# Which profile belongs to the transistor?

A thin semiconductor film carries holes from a source to a drain. The potential along it was calculated from idealised models of three cases:

- a uniform resistor
- a film with no gate, whose current is limited by the charge of its own injected carriers
- a long transistor in saturation, with equal gate and drain voltages (the gate voltage counted from threshold)

Cover the legend. From shape alone, assign the dashed line, the solid curve and the round markers to the three cases.

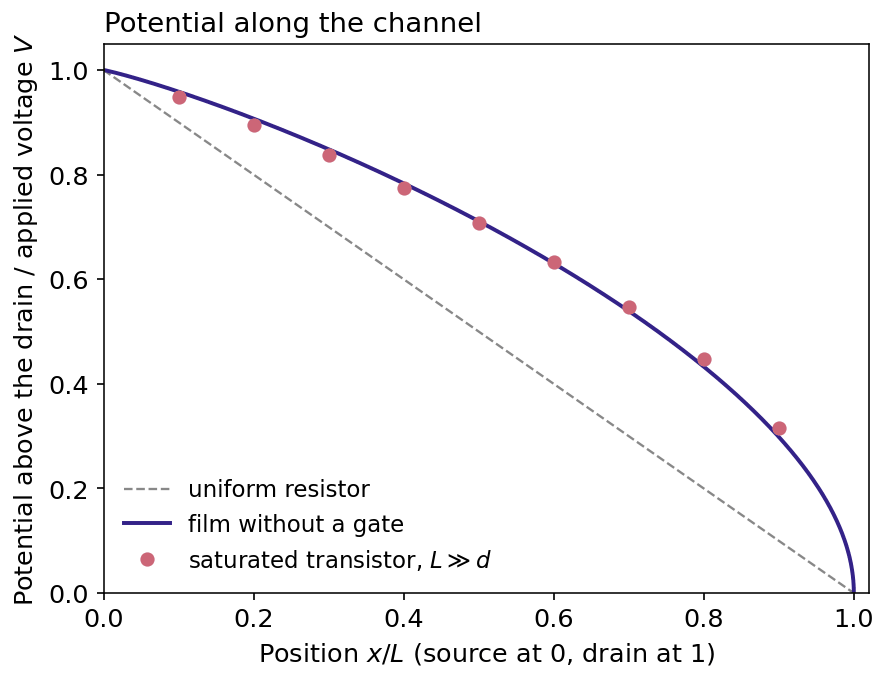

**The resistor.** Steady current is the same everywhere, and it is proportional to carrier density times slope. A constant slope therefore means a constant density, which picks out the dashed line.

**What the bend says.** Many people read a profile that steepens towards the drain as the sign of a gate pinching off the channel. Test that on the solid curve. Compare its drop over the first fifth of the channel with its drop between 0.6 and 0.8. The second is about twice the first, so the later stretch holds roughly half as many carriers. The markers thin out in much the same way. The bend reveals a channel that is depleted towards the drain, but not what depletes it.

**The transistor.** A nearby gate adds a local rule. Each piece of film forms a capacitor with the gate, so at these voltages its charge is proportional to the remaining potential $y$, the quantity on the vertical axis. Constant current then requires $y$ times its slope to be constant, which makes $y^2$ fall linearly with position:

$$y^2 = 1-\frac{x}{L}$$

Here $x$ is the distance from the source and $L$ the channel length. Read the marker at 0.8 and square it: the result is the fraction of channel still ahead. Now try the solid curve at 0.9. Its square is about 0.09, where the rule demands 0.10. The markers are the transistor.

**The film without a gate.** The solid curve remains. Its field lines end on the source and drain, so the charge at one point depends on the potential along the whole film, and no local capacitor rule holds. Even so, the two profiles stay within about 0.02 of the applied voltage of each other at every marker.

**A better test.** A potential map would need to be accurate to about a hundredth of the applied voltage to separate these cases. It would also have to avoid the last stretch before the drain, about one insulator thickness $d$ long, where the capacitor rule fails. Raising the drain voltage alone separates them more plainly: the saturation current barely changes, while the current without a gate grows as the voltage squared. Raising gate and drain together does not, because both currents then grow that way. Channel length works too. Double $L$, keeping it much larger than $d$ in the transistor, and the saturation current halves, while the current without a gate falls to a quarter.